# Optimum leg conductance and least noise-equivalent power of a thermopile

## Problem

A thermopile reads the temperature of an absorber on a thin membrane. It has $N$ identical couples of two film materials, 1 and 2. Find the total thermal conductance of the legs that minimises the noise-equivalent power (NEP), and find that minimum. Evaluate the result for a model of antimony telluride and bismuth telluride film couples.

## Premises and conventions

1. The absorber has one temperature $T+\Delta T$; the substrate is at $T$, with $|\Delta T|\ll T$. The hot junctions are at the absorber temperature, the cold junctions at $T$.
2. Leg $i$ has length $L$, cross-section $A_i$, thermal conductivity $k_i$, electrical resistivity $r_i$ and Seebeck coefficient $S_i$, all independent of temperature. The legs exchange no heat through their sides. Contacts and interconnects add neither resistance nor thermal conductance.
3. All other heat paths from absorber to substrate form a parasitic conductance $G_0>0$, independent of the leg dimensions.
4. Materials are numbered so that $S=S_1-S_2>0$, and the terminal polarity makes the signal positive for $\Delta T>0$.
5. The voltage is read without drawing current, in the limit of low frequency, where the heat capacity drops out.
6. Noise spectral densities are one-sided. The NEP is the absorbed power, per square root of bandwidth, whose signal equals the root of the voltage noise density.
7. The noise is the Johnson noise of the leg resistance. Step 5 shows that $ZT\ll1$ is sufficient for this, with $Z$ defined in step 2.

## Solution

### Step 1: NEP in terms of the leg dimensions

Define the total shape factors
$$\alpha=\frac{NA_1}{L},\qquad \beta=\frac{NA_2}{L}.$$

Thermally, all legs are in parallel, so their total conductance is
$$G_L=k_1\alpha+k_2\beta .$$

Electrically, they are in series:
$$R=N\left(\frac{r_1L}{A_1}+\frac{r_2L}{A_2}\right)=N^2\left(\frac{r_1}{\alpha}+\frac{r_2}{\beta}\right).$$

An absorbed power $P$ gives $\Delta T=P/(G_0+G_L)$. The $N$ couples in series give $V=NS\,\Delta T$. The responsivity is therefore
$$\frac{V}{P}=\frac{NS}{G_0+G_L}.$$

The Johnson noise density is $4k_BTR$. Dividing its root by the responsivity and squaring gives
$$\mathrm{NEP}^2=\frac{4k_BTR\,(G_0+G_L)^2}{N^2S^2}
=\frac{4k_BT}{S^2}\left(\frac{r_1}{\alpha}+\frac{r_2}{\beta}\right)(G_0+k_1\alpha+k_2\beta)^2 .$$

The factor $N^2$ has cancelled. At fixed $\alpha$ and $\beta$, the NEP does not depend on the number of couples.

### Step 2: best division between the two materials

Hold $G_L$ fixed. The NEP is then least when $R/N^2$ is least, which is the same as making the following product least:
$$\frac{RG_L}{N^2}=\left(\frac{r_1}{\alpha}+\frac{r_2}{\beta}\right)(k_1\alpha+k_2\beta)
=k_1r_1+k_2r_2+k_1r_2\frac{\alpha}{\beta}+k_2r_1\frac{\beta}{\alpha}.$$

Completing the square in the last two terms gives
$$\frac{RG_L}{N^2}=\left(\sqrt{k_1r_1}+\sqrt{k_2r_2}\right)^2+\left(\sqrt{k_1r_2\frac{\alpha}{\beta}}-\sqrt{k_2r_1\frac{\beta}{\alpha}}\right)^2 .$$

The second square is non-negative and vanishes when
$$\frac{\alpha}{\beta}=\frac{A_1}{A_2}=\sqrt{\frac{k_2r_1}{k_1r_2}} .$$

This ratio does not contain $G_L$, so it can be met at every $G_L$. With
$$Z=\frac{S^2}{\left(\sqrt{k_1r_1}+\sqrt{k_2r_2}\right)^2},$$
the least resistance at given $G_L$ is
$$R=\frac{N^2S^2}{ZG_L}.$$

### Step 3: best total leg conductance

Inserting this resistance into the NEP gives
$$\mathrm{NEP}^2=\frac{4k_BT}{Z}\,\frac{(G_0+G_L)^2}{G_L}
=\frac{4k_BT}{Z}\left[4G_0+\frac{(G_L-G_0)^2}{G_L}\right].$$

The second form follows from $(G_0+G_L)^2=4G_0G_L+(G_L-G_0)^2$. Its last term is non-negative for $G_L>0$ and vanishes at $G_L=G_0$. Hence
$$\boxed{G_L=G_0,\qquad \mathrm{NEP}_{\min}=4\sqrt{\frac{k_BTG_0}{Z}}}$$

Steps 2 and 3 together give the global minimum over all positive $\alpha$ and $\beta$, because each removes a non-negative excess and both conditions can be met at once.

For matched legs with $x=G_L/G_0$, the penalty for missing the optimum is
$$\frac{\mathrm{NEP}}{\mathrm{NEP}_{\min}}=\frac{1+x}{2\sqrt{x}} .$$
It is unchanged under $x\to1/x$. Legs with four times or one quarter of the best conductance both give a factor of 5/4.

### Step 4: leg dimensions at the optimum

The area ratio gives $k_1\alpha/(k_2\beta)=\sqrt{k_1r_1}/\sqrt{k_2r_2}$. Together with $k_1\alpha+k_2\beta=G_0$ this yields
$$\alpha=\frac{G_0\sqrt{r_1/k_1}}{\sqrt{k_1r_1}+\sqrt{k_2r_2}},\qquad
\beta=\frac{G_0\sqrt{r_2/k_2}}{\sqrt{k_1r_1}+\sqrt{k_2r_2}} .$$

The areas follow from $A_1=\alpha L/N$ and $A_2=\beta L/N$. More couples therefore mean proportionally narrower legs at fixed length and film thickness.

### Step 5: why small $ZT$ justifies premise 7

Temperature fluctuations of the absorber also produce a voltage. Their contribution follows from Nyquist's theorem, applied to the thermopile in equilibrium at $T$, in the classical limit.

Let a small current $I$ enter the positive terminal. By the Kelvin relation, it releases Peltier heat $NSTI$ at the hot junctions. Joule heat is of second order in $I$ and drops out. With $G=G_0+G_L$, the heat balance gives $\Delta T=NSTI/G$. The terminal voltage is $RI+NS\,\Delta T$, so the low-frequency impedance is
$$\frac{V}{I}=R+\frac{N^2S^2T}{G}.$$

The total noise density is $4k_BT$ times this impedance. Its first term is the Johnson noise used above; the second is the temperature-fluctuation noise. Since step 2 gives $RG_L\ge N^2S^2/Z$, their ratio obeys
$$\frac{N^2S^2T}{GR}\le ZT\,\frac{G_L}{G_0+G_L}<ZT .$$

Thus $ZT\ll1$ justifies premise 7 for every choice of legs.

The minimum can also be found with both terms. At fixed $G_L$ the added term does not depend on $\alpha/\beta$, so the area ratio of step 2 remains best. Then
$$\mathrm{NEP}^2=\frac{4k_BT}{Z}\left[\frac{G^2}{G_L}+ZT\,G\right]
=\frac{4k_BT}{Z}\left[(1+ZT)G_L+\frac{G_0^2}{G_L}+(2+ZT)G_0\right].$$

By the inequality of arithmetic and geometric means, the first two terms sum to at least $2G_0\sqrt{1+ZT}$, with equality at $G_L=G_0/\sqrt{1+ZT}$. The bracket then equals $G_0(1+\sqrt{1+ZT})^2$, and
$$\mathrm{NEP}_{\min}^{\mathrm{tot}}=2\sqrt{\frac{k_BTG_0}{Z}}\left(1+\sqrt{1+ZT}\right).$$

For $ZT\to0$ both expressions reduce to the boxed result.

## Numerical illustration

Take a model thermopile with antimony telluride as leg 1 and bismuth telluride as leg 2. The transport parameters in the table are assumed, so the results belong to the model.

| Assumed parameter | Leg 1 | Leg 2 |
|---|---|---|
| Seebeck coefficient (mV/K) | 0.1 | −0.1 |
| Thermal conductivity (W/(m K)) | 1.5 | 1.2 |
| Resistivity (Ω m) | 10⁻⁵ | 2 × 10⁻⁵ |

The parasitic conductance is assumed to be 5.0 × 10⁻⁶ W/K. The given conditions are $T$ = 300 K, $N$ = 50, leg length 200 µm and film thickness 1 µm.

**Figure of merit.** The difference of the Seebeck coefficients is $S$ = 0.200 mV/K. This gives $Z$ = 5.20 × 10⁻⁴ K⁻¹ and $ZT$ = 0.156, which is below one fifth.

**Leg widths.** Step 4 gives widths of 5.89 µm for leg 1 and 9.31 µm for leg 2. The total leg conductance then equals $G_0$.

**Signal and noise.** These widths give:

- resistance $R$ = 3.85 × 10⁴ Ω
- responsivity $NS/(2G_0)$ = 1000 V/W
- Johnson noise 2.52 × 10⁻⁸ V/√Hz

**Least NEP.** The quotient of noise and responsivity agrees with the boxed formula:
$$\mathrm{NEP}_{\min}=4\sqrt{\frac{k_BTG_0}{Z}}$$
= 2.52 × 10⁻¹¹ W/√Hz.

**Effect of temperature fluctuations.** With the fluctuation term included, the minimum of step 5 is 2.62 × 10⁻¹¹ W/√Hz, higher by 3.8 percent.

The NEP has a broad minimum near $G_L=G_0$, and the temperature fluctuations raise it more as the leg conductance grows. The curves show the NEP with and without the fluctuation term against $G_L/G_0$, for legs with the best area ratio and the material parameters of the table, at $T$ = 300 K and $G_0$ = 5.0 × 10⁻⁶ W/K.

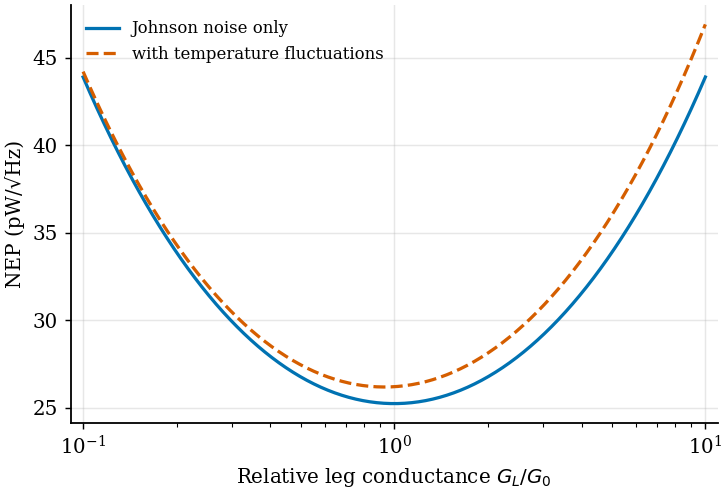

**Number of couples.** With 100 couples of correspondingly narrower legs, the resistance becomes 1.54 × 10⁵ Ω and the responsivity 2000 V/W. The resistance has risen fourfold and the responsivity twofold, so the least NEP is unchanged.